VERTICAL SHRINKAGE OF A LATERALLY CLAMPED NEGATIVE-TONE FILM

CONVENTIONS AND PREMISES

• z is normal to the wafer; x and y lie in its plane. Strain is positive for extension, stress is positive for tension.
• Strains refer to the film before deprotection, taken as stress-free.
• e₀ > 0 is the free linear shrinkage: cut loose from the wafer, the film would have strain −e₀ along x, y and z.
• s = −ε_z is the fractional thickness loss of the bonded film.
• The film is uniform, isotropic and linearly elastic, with Young's modulus E > 0 and Poisson's ratio 0 ≤ ν < 1/2. Both stay constant during deprotection. The value ν = 1/2 is approached as a limit.
• The wafer is rigid and the bond does not slip. The film is a blanket without edges, so no field depends on x or y.
• Lengths are compared at one temperature, and strains are kept to first order in e₀.

PROBLEM 1. Mass lost by deprotection

A model resist for KrF exposure is poly(4-hydroxystyrene) with a fraction p of its phenol groups protected as 1-ethoxyethyl acetals. Photoacid catalyses the hydrolysis

R–O–CH(CH₃)–O–C₂H₅ + H₂O → R–OH + CH₃CHO + C₂H₅OH.

The water comes from the ambient. Acetaldehyde and ethanol both leave the film. A fraction x of the acetal groups reacts. Find the fraction w of the film mass that is lost. Count the polymer alone.

Solution.
Formulas of the repeat units:
  free phenol unit: C₈H₈O, mass m_OH
  protected unit: C₁₂H₁₆O₂

Their difference is C₄H₈O, mass m_G. The same difference follows from the products:

C₂H₄O + C₂H₆O − H₂O = C₄H₈O.

The water taken up must be subtracted: the film loses less mass than the two volatile products carry away.

With atomic masses C 12.011, H 1.008 and O 15.999 amu as given inputs, m_OH = 120.15 amu and m_G = 72.11 amu.

Mean mass per repeat unit before reaction: m_OH + p m_G.
Mean mass lost per repeat unit: p x m_G.

Hence

w = p x m_G / (m_OH + p m_G).

For the assumed values p = 0.25 and x = 0.5, w = 6.52 %.

PROBLEM 2. From lost mass to free linear shrinkage

Assume that the unstressed film has the same mass density before and after deprotection. Find e₀ to first order in the lost volume fraction φ.

Solution.
Equal density makes the volume fraction lost equal to the mass fraction lost:

φ = w.

A free cube shrinks equally along its three edges, so

(1 − e₀)³ = 1 − φ.

Expand the left side: 1 − 3e₀ + … = 1 − φ. To first order,

e₀ = φ/3.

For the model film e₀ = 2.17 %. The full cube root gives 2.22 %. The first-order value is used below, in keeping with linear elasticity.

PROBLEM 3. Stress in the clamped film

The film is bonded before it deprotects. Find all stress components afterwards.

Solution.
Start with the components that act on planes parallel to the wafer. Fields depend on z alone, and there is no body force. Force balance then reads

dσ_xz/dz = dσ_yz/dz = dσ_zz/dz = 0.

All three components vanish at the free top surface, so they vanish through the whole thickness.

Next, the in-plane components. Total strain is free strain plus elastic strain. With σ_zz = 0, Hooke's law gives

ε_x = −e₀ + (σ_x − νσ_y)/E
ε_y = −e₀ + (σ_y − νσ_x)/E.

The bond to the rigid wafer sets ε_x = ε_y = 0:

σ_x − νσ_y = E e₀
σ_y − νσ_x = E e₀.

Subtract: (1 + ν)(σ_x − σ_y) = 0, so σ_x = σ_y = σ. Insert this in either line:

σ = E e₀/(1 − ν).

The in-plane shear strain is zero, both in the free shrinkage and in the clamped film, so σ_xy = 0.

The sign is positive. The film is in tension, because the wafer holds it wider than it would be if free.

PROBLEM 4. Thickness loss

Find s. Evaluate it at ν = 0 and in the limit ν → 1/2.

Solution.
The z line of Hooke's law, with σ_zz = 0, is

ε_z = −e₀ − ν(σ_x + σ_y)/E = −e₀ − 2νσ/E.

Insert σ from Problem 3:

ε_z = −e₀ − 2νe₀/(1 − ν)
  = −e₀ [(1 − ν) + 2ν]/(1 − ν).

Therefore

s = e₀ (1 + ν)/(1 − ν).

The modulus has cancelled. A stiff film and a soft film with equal e₀ and ν lose the same fraction of thickness.

The two terms correspond to two steps:
  (i) Cut the film loose. It shrinks by e₀ along each axis.
  (ii) Stretch it laterally by e₀ to its old width and bond it again. The lateral stretch thins it by a further 2νe₀/(1 − ν).

Limits:
  ν = 0: s = e₀. Lateral tension causes no thinning.
  ν → 1/2: s → (3/2)/(1/2) e₀ = 3e₀.

Between them s rises steadily, since ds/dν = 2e₀/(1 − ν)² > 0.

PROBLEM 5. The same result from energy

Derive s again without using the stress. Let q = ε_z + e₀ be the elastic strain along z, and minimise the elastic energy per unit volume.

Solution.
The elastic strains are the total strains minus the free strains:

along x: 0 − (−e₀) = e₀; along y: e₀; along z: q.

With Lamé constants

λ = Eν/[(1 + ν)(1 − 2ν)], μ = E/[2(1 + ν)],

the energy density is

u = (λ/2)(2e₀ + q)² + μ(2e₀² + q²).

The top surface carries no load, so the equilibrium q minimises u at fixed lateral strain:

du/dq = λ(2e₀ + q) + 2μq = 0
q = −2e₀ λ/(λ + 2μ).

From the definitions,

λ + 2μ = E(1 − ν)/[(1 + ν)(1 − 2ν)],

so λ/(λ + 2μ) = ν/(1 − ν). The second derivative of u is λ + 2μ > 0, which confirms a minimum. Thus

q = −2νe₀/(1 − ν)
s = e₀ − q = e₀ (1 + ν)/(1 − ν),

as in Problem 4. The energy left in the film is

u_min = E e₀²/(1 − ν).

It equals σe₀, which is half of stress times elastic strain, summed over the two lateral directions.

PROBLEM 6. Where the lost volume goes

A free film would lose the volume fraction φ = 3e₀. What share of this appears as thickness loss in the clamped film, and what becomes of the rest?

Solution.
The lateral area is fixed, so the clamped film loses the volume fraction s. The share is

s/φ = (1 + ν)/[3(1 − ν)].

The remainder is

3e₀ − s = e₀ [3(1 − ν) − (1 + ν)]/(1 − ν)
  = 2e₀ (1 − 2ν)/(1 − ν).

Compare it with the elastic dilatation, the sum of the elastic strains of Problem 5:

2e₀ + q = 2e₀ − 2νe₀/(1 − ν) = 2e₀ (1 − 2ν)/(1 − ν).

They agree. The missing part of the volume loss is held open as elastic expansion under lateral tension.

At ν = 0 one third of φ appears in the thickness. As ν → 1/2 the elastic dilatation tends to zero, and all of φ must appear there. This explains the factor 3: the volume that a free film loses along three axes is taken from one. The stress does not vanish in this limit; at fixed E it tends to 2E e₀.

The two shares of the free volume loss are equal at ν = 1/5; above this value the thickness loss takes the larger part. The curves show s/φ and the elastic remainder (3e₀ − s)/φ against ν, and they hold for any E and e₀ within the linear model.

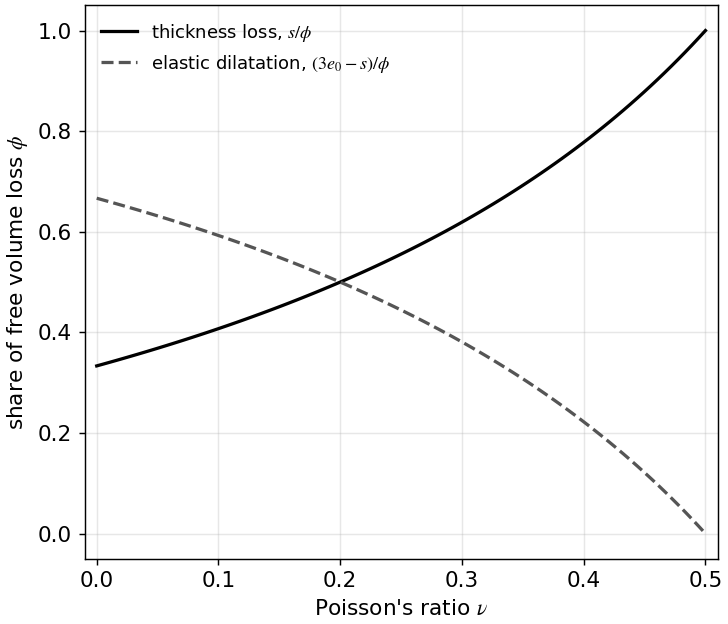

PROBLEM 7. Application to the acetal-protected KrF film

A blanket film of the model resist, 400 nm thick, is exposed uniformly and baked. Composition and conversion are those of Problem 1. Assume ν = 0.4 and E = 1 GPa. An organic developer for negative tone then removes none of the deprotected film and leaves no solvent in it.

(a) Find the final thickness and the stress.
(b) Show how the thickness loss depends on ν.
(c) Find the thickness at a stage where all the acetaldehyde has left but all the ethanol is still in the film. Assume the same unstressed density at this stage too.
(d) The thickness loss is used to infer the conversion x. Find the errors made by setting s = e₀, and by setting s = φ.

Solution.

(a) The clamping factor is

(1 + ν)/(1 − ν) = 2.33.

With e₀ = 2.17 % from Problem 2,

s = 5.07 %.

The film loses 20.3 nm and ends at 379.7 nm. Since the developer removes nothing, this loss is entirely shrinkage. The lateral tension is

σ = E e₀/(1 − ν) = 36.2 MPa.

These are results of the model film with its assumed parameters.

(b) At the same e₀ and initial thickness:

  ν = 0: loss 8.7 nm
  ν = 1/4: loss 14.5 nm
  ν = 0.4: loss 20.3 nm
  ν → 1/2: loss → 26.1 nm

The last value is h₀φ, with h₀ the initial thickness: the whole free volume loss taken from the thickness.

(c) Per reacted group the film has gained H₂O and lost C₂H₄O. The net loss is C₂H₂, of mass 26.04 amu, in place of m_G. Both φ and s are proportional to the net mass lost, so

s₁ = s (m_aldehyde − m_water)/m_G = 1.83 %.

The film has then lost 7.3 nm. Escape of the ethanol removes a further 13.0 nm and brings the total to the value in (a).

(d) Problem 1 with φ = w gives

x = φ (m_OH + p m_G)/(p m_G),

so the inferred x scales with the inferred φ.

Setting s = e₀ ignores the clamp. It gives φ = 3s and

x_inferred = x (1 + ν)/(1 − ν) = 1.17.

This exceeds 1, which no conversion can do.

Setting s = φ ignores the elastic dilatation. It gives

x_inferred = x (1 + ν)/[3(1 − ν)] = 0.389,

which is too low.

The consistent inversion is

φ = 3e₀ = 3s (1 − ν)/(1 + ν),

and it returns the conversion x = 0.5 that was put in.